Undamped oscillation of the gradient-expanded exchange hole

1. Premises

Hartree atomic units are used. Electrons fill the real orbitals φᵢ of H = −∇²/2 + v(r), with energies Eᵢ, two to each, up to the energy μ. The potential is smooth and slowly varying, and μ > v(r) at the points considered. The order of a term is the number of spatial derivatives it contains. Terms through second order are kept, at fixed separation.

Let r be a position, R a separation vector and u = |R|. The density matrix, density, exchange hole and exchange energy are

γ(r,R) = 2 Σᵢ θ(μ − Eᵢ) φᵢ(r) φᵢ(r+R),   n(r) = γ(r,0),

nₓ(r,R) = −γ²/(2n),   Eₓ = ½ ∫d³r n ∫d³R nₓ/u.   (1)

Orthonormality gives ∫γ² d³R = 2n. The unexpanded hole therefore obeys

nₓ ≤ 0,   ∫nₓ d³R = −1.   (2)

Write k = (3π²n)^(1/3) for the local Fermi wave number, and

w = k²/2,   s = |∇n|/(2kn),   x = ku,   z = 2ku.

2. Expansion of the density matrix

The Bloch matrix C = ⟨r+R|exp(−βH)|r⟩ obeys ∂C/∂β = −HC. Factor out the free propagator:

C = (2πβ)^(−3/2) exp[−u²/(2β) − βv(r)] W.

With ∂ the gradient with respect to R,

∂W/∂β + (R·∂W)/β − ½ ∂²W = −[v(r+R) − v(r)] W,

and W → 1 as β → 0. The first two operators multiply a term of degree p in β and degree q in R by (p+q)/β.

At first order the source is −R·∇v, so W₁ = −β R·∇v/2. At second order the source is −(R·∇)²v/2 + β(R·∇v)²/2. It produces the first two terms below, and half their Laplacians in R produce the last two:

W₂ = −β(R·∇)²v/6 + β²(R·∇v)²/8 − β²∇²v/12 + β³(∇v)²/24.

By (1), ∫γ exp(−βμ) dμ = 2C/β. Each factor β in W thus acts on γ as ∂/∂μ. The term W = 1 gives the density matrix of a uniform gas,

g₀ = (1/π²u) ∫₀ᵏ q sin(qu) dq.

Let a prime mean ∂/∂w = k⁻¹∂/∂k at fixed u, and put g₁ = g₀′, g₂ = g₁′, g₃ = g₂′. With

a = (sin x − x cos x)/x³,   b = (sin x)/x,   c = cos x,

differentiation gives

g₀ = k³a/π²,   g₁ = kb/π²,   g₂ = c/(π²k),   g₃ = −(x²b + c)/(π²k³).   (3)

Then

γ = g₀ − g₁R·∇v/2 − g₁(R·∇)²v/6 + g₂(R·∇v)²/8 − g₂∇²v/12 + g₃(∇v)²/24,   (4)

where each g is evaluated at w₀ = k₀²/2 = μ − v(r) in place of w.

3. Elimination of the potential

At R = 0, a = 1/3 and b = c = 1, so (4) gives

n = k₀³/(3π²) − ∇²v/(12π²k₀) − (∇v)²/(24π²k₀³).

Set this equal to k³/(3π²), whose derivative with respect to w is k/π². Through second order,

w₀ − w = ∇²v/(12k²) + (∇v)²/(24k⁴).

This shift is of second order. It adds g₁(w₀ − w) to g₀; in the other terms of (4) put w₀ → w and ∇v → −∇w:

γ = g₀ + g₁R·∇w/2 + g₁(R·∇)²w/6 + g₂(R·∇w)²/8
  + (g₂ − g₁/k²)∇²w/12 + (g₃ + g₁/k⁴)(∇w)²/24.   (5)

4. Spherical average and partial integration

The integrals over R in (1) and (2) depend on the spherical average of the hole. Square (5) and average over the directions of R. The first-order term drops out, (R·∇w)² becomes u²(∇w)²/3, and (R·∇)²w becomes u²∇²w/3:

⟨γ²⟩ = g₀² + A∇²w + B(∇w)²,

A = g₀[u²g₁/9 + (g₂ − g₁/k²)/6],

B = [u²(g₁² + g₀g₂) + g₀(g₃ + g₁/k⁴)]/12.

Further premise: the flux of A∇w through the boundary of the system vanishes. At fixed u, A depends on r through w, so

∫A∇²w d³r = −∫A′(∇w)² d³r.

Replacing A∇²w by −A′(∇w)² therefore preserves the system average ∫n⟨nₓ⟩ d³r at each u. From here on nₓ denotes the spherically averaged, partially integrated hole.

Using (k⁻²)′ = −2k⁻⁴,

A′ = g₁[u²g₁/9 + (g₂ − g₁/k²)/6] + g₀[u²g₂/9 + (g₃ − g₂/k² + 2g₁/k⁴)/6],

B − A′ = −u²(g₁² + g₀g₂)/36 − g₁(g₂ − g₁/k²)/6
  + g₀[−g₃/12 + g₂/(6k²) − g₁/(4k⁴)].   (6)

Since ∇w = k²∇n/(3n), we have (∇w)² = 4k⁶s²/9 = 4π⁴n²s². Hence

nₓ = −(n/2)[J(z) + s²D(z)],   (7)

with J = g₀²/n² and D = 4π⁴(B − A′). Insert (3) and use c − b = −x²a:

J = 9a²,   D = x²[a(b − a) − (b² + ac)/9].   (8)

The double-angle formulas, with z = 2x, turn these into

J = 72(1 + cos z)/z⁴ − 288 (sin z)/z⁵ + 288(1 − cos z)/z⁶,

D = (cos z)/9 − (10/9)(sin z)/z − 4(cos z)/z² + 8(sin z)/z³ − 8(1 − cos z)/z⁴.   (9)

At small z, J → 1 and D ≈ z²/54, so the on-top value is −n/2. At large z,

J = 72(1 + cos z)/z⁴ + O(z⁻⁵),   D = (cos z)/9 + O(z⁻¹).   (10)

The gradient term of the hole oscillates without decay, with amplitude ns²/18.

Its source is the first term of (6), which equals −u²(g₀²)″/72. Each derivative acting on the phase 2ku brings a factor u. Together with the explicit u², this cancels the u⁻⁴ decay of g₀².

5. Sign of the hole

J vanishes where a = 0, that is, at the positive roots of tan x = x. There (8) gives

D = −(sin²x)/9 = −x²/[9(1 + x²)] < 0.   (11)

So for any s > 0 the hole (7) is positive in a window around each zero of J, in violation of (2). The first zero of J is at z₀ = 8.99.

The position and width of the windows follow from (9). With δ = 2 arctan(2/z),

J = (72/z⁴)(1 + 4/z²)[1 + cos(z + δ)],   D = cos(z + δ)/9 + O(z⁻¹).

For z ≫ 1 the leading terms are

J + s²D ≈ (72/z⁴)[1 + (1 + t) cos(z + δ)],   t = (z/z*)⁴,

z* = (648/s²)^(1/4).   (12)

To this order the hole is positive where cos(z + δ) < −1/(1 + t). Over one period t and δ change by relative amounts of order 1/z. To leading order the positive fraction of a period is thus

(1/π) arccos[1/(1 + t)].

This fraction is about √(2t)/π for z ≪ z*, equals 1/3 at z = z*, and tends to 1/2 for z ≫ z*. For s small enough that z* ≫ 1, z* marks the passage from narrow positive windows to an oscillation that is positive half the time.

6. Normalisation and energy with a sharp cutoff

Cut the hole off at z = Z and define

Jₘ(Z) = ∫₀ᶻ zᵐJ dz,   Dₘ(Z) = ∫₀ᶻ zᵐD dz,   m = 1, 2.

With u = z/(2k) and n = k³/(3π²), the hole content N = ∫4πu²nₓ du and the energy per electron εₓ = ½∫4πu nₓ du are

N(Z) = −(J₂ + s²D₂)/(12π),

εₓ = −(3k/4π) F,   F(Z) = (J₁ + s²D₁)/9.   (13)

The four integrals follow. Each vanishes as Z → 0 and returns its integrand, from (9), on differentiation:

J₁ = 9(1 − b² − x²a²), taken at x = Z/2,

J₂ = 24[Si(Z) − (3 − cos Z)/Z + 4(sin Z)/Z² − 4(1 − cos Z)/Z³],

D₁ = 7/9 + (Z sin Z)/9 + (11/9) cos Z − 4(sin Z)/Z + 4(1 − cos Z)/Z²,

D₂ = (Z² sin Z)/9 + (4/3)Z cos Z − (16/3) sin Z + 8(1 − cos Z)/Z.   (14)

Si is the sine integral, with limit π/2. As Z → ∞, J₁ → 9 and J₂ → 12π. For s = 0 this gives N = −1 and F = 1, the local density approximation.

For s > 0 neither limit exists. N oscillates with leading amplitude s²Z²/(108π), and F with leading amplitude s²Z/81.

7. Convergence factor

Multiply the integrands by exp(−λu) with λ > 0. In the energy this replaces 1/u by exp(−λu)/u. The factor does not depend on r, so it commutes with the partial integration of section 4. It equals exp(−ηz) with η = λ/(2k).

The J integrals converge absolutely, so they return to 9 and 12π as η → 0. For the gradient term define

Iₘ(η) = ∫₀^∞ zᵐD exp(−ηz) dz.

Integration by parts gives I₁ = η∫₀^∞ D₁(z) exp(−ηz) dz. The Laplace transforms needed are

1 → 1/η,
z sin z → 2η/(1 + η²)²,
cos z → η/(1 + η²),
(sin z)/z → arctan(1/η),
(1 − cos z)/z² → arctan(1/η) − (η/2) ln(1 + η⁻²).

The arctangents cancel:

I₁ = 7/9 + 2η²/[9(1 + η²)²] + 11η²/[9(1 + η²)] − 2η² ln(1 + η⁻²).   (15)

Differentiation under the integral gives I₂ = −dI₁/dη:

I₂ = 4η[ln(1 + η⁻²) − 1/(1 + η²) − 1/(2(1 + η²)²) − 2/(9(1 + η²)³)].   (16)

As η → 0, I₁ → 7/9 and I₂ → 0. With these limits in place of D₁ and D₂, (13) becomes

N = −1,   εₓ = −(3k/4π)[1 + (7/81)s²].   (17)

The convergence factor restores the normalisation. Being positive, it leaves the sign violation of section 5 in place.

The coefficient 7/81 belongs to the order of operations used here: expansion in gradients at fixed λ > 0, then λ → 0. The derivation does not establish that the two steps can be interchanged.

8. Illustration: s = 2 outside a model Na surface

Model the surface by an electron gas with an assumed bulk density parameter rₛ = 4 bohr and an assumed profile

n(d) = n̄f,   f = 1/[1 + exp(d/L)],   n̄ = 3/(4πrₛ³).

Here d is the distance outward from the midpoint of the profile, and the assumed width is L = 1 bohr. Since s is not small, the numbers below describe the truncated expression (7) evaluated on this model density.

By (3), A = k²x²a(2b − 3a)/(18π⁴), which is bounded along the profile at fixed u. Since ∇w vanishes at both ends, the boundary premise of section 4 holds.

The bulk Fermi wave number is k̄ = (9π/4)^(1/3)/rₛ = 0.480 bohr⁻¹, and

k = k̄f^(1/3),   s = (1 − f)/(2k̄Lf^(1/3)).

The value s = 2 is reached at f = 0.102, that is, at d = 2.17 bohr, where k = 0.224 bohr⁻¹.

Equation (12) gives z* = 3.57. This lies below the first zero of J, so the sign changes are found from the full functions (9). The hole first turns positive at z = 6.53 (u = 14.6 bohr) and stays positive up to z = 10.0 (u = 22.4 bohr).

At z₀, (11) gives nₓ/n = +0.212. At large distance nₓ/n oscillates with amplitude 0.222 and period π/k = 14.0 bohr; the on-top value is −1/2.

The relative hole nₓ/n = −(J + s²D)/2 of (7) is plotted against z for s = 2 and for the uniform gas, s = 0. Both curves start at −1/2, and the uniform-gas hole decays without becoming positive. The gradient-expanded hole is positive in a window around z₀ and again in each later period, with an amplitude that tends to s²/18 instead of zero.

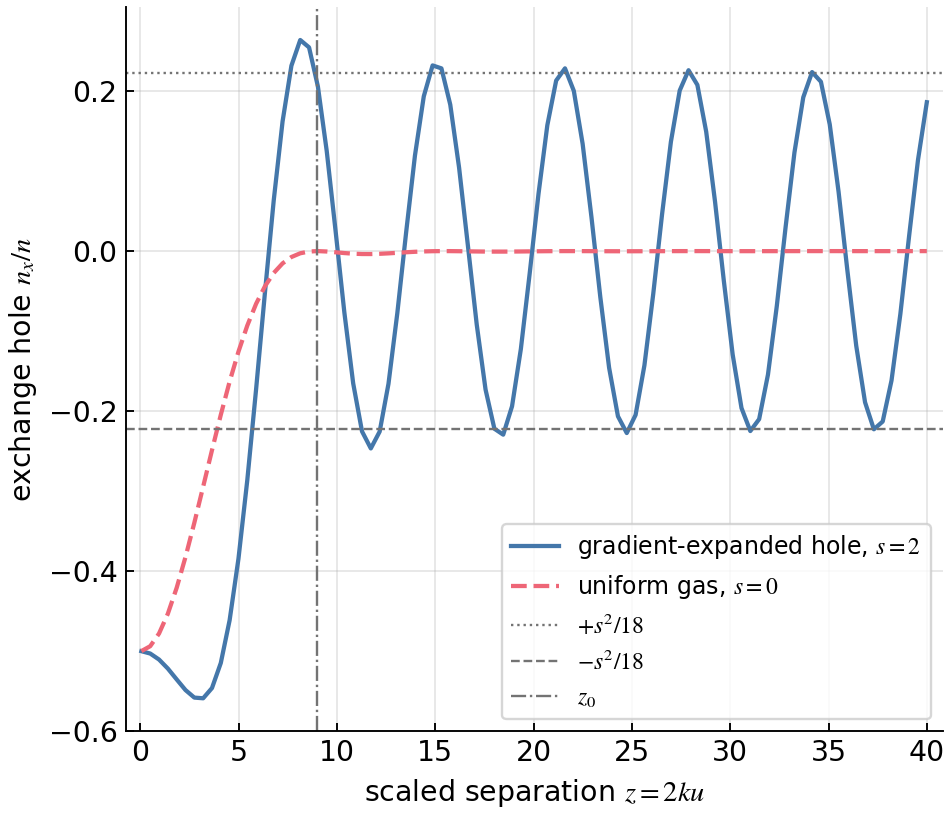

Sharp cutoffs, from (13) and (14):

Z = 9π/2:   N = -2.72,   F = 1.91
Z = 11π/2:   N = 2.02,   F = 0.59
Z = 21π/2:   N = -13.23,   F = 2.92
Z = 23π/2:   N = 13.85,   F = -0.39

At the last cutoff both the hole content and the exchange energy have the wrong sign.

With the convergence factor, the gradient term contributes ΔN = −s²I₂/(12π) and ΔF = s²I₁/9:

η = 0.1:   ΔN = −0.124,   ΔF = 0.311
η = 0.01:   ΔN = −0.0318,   ΔF = 0.345
η → 0:   ΔN = 0,   ΔF = 0.346

In the limit N = −1 and F = 1.346. The exchange energy per electron at this point of the model changes from the local-density value −1.46 eV to −1.96 eV.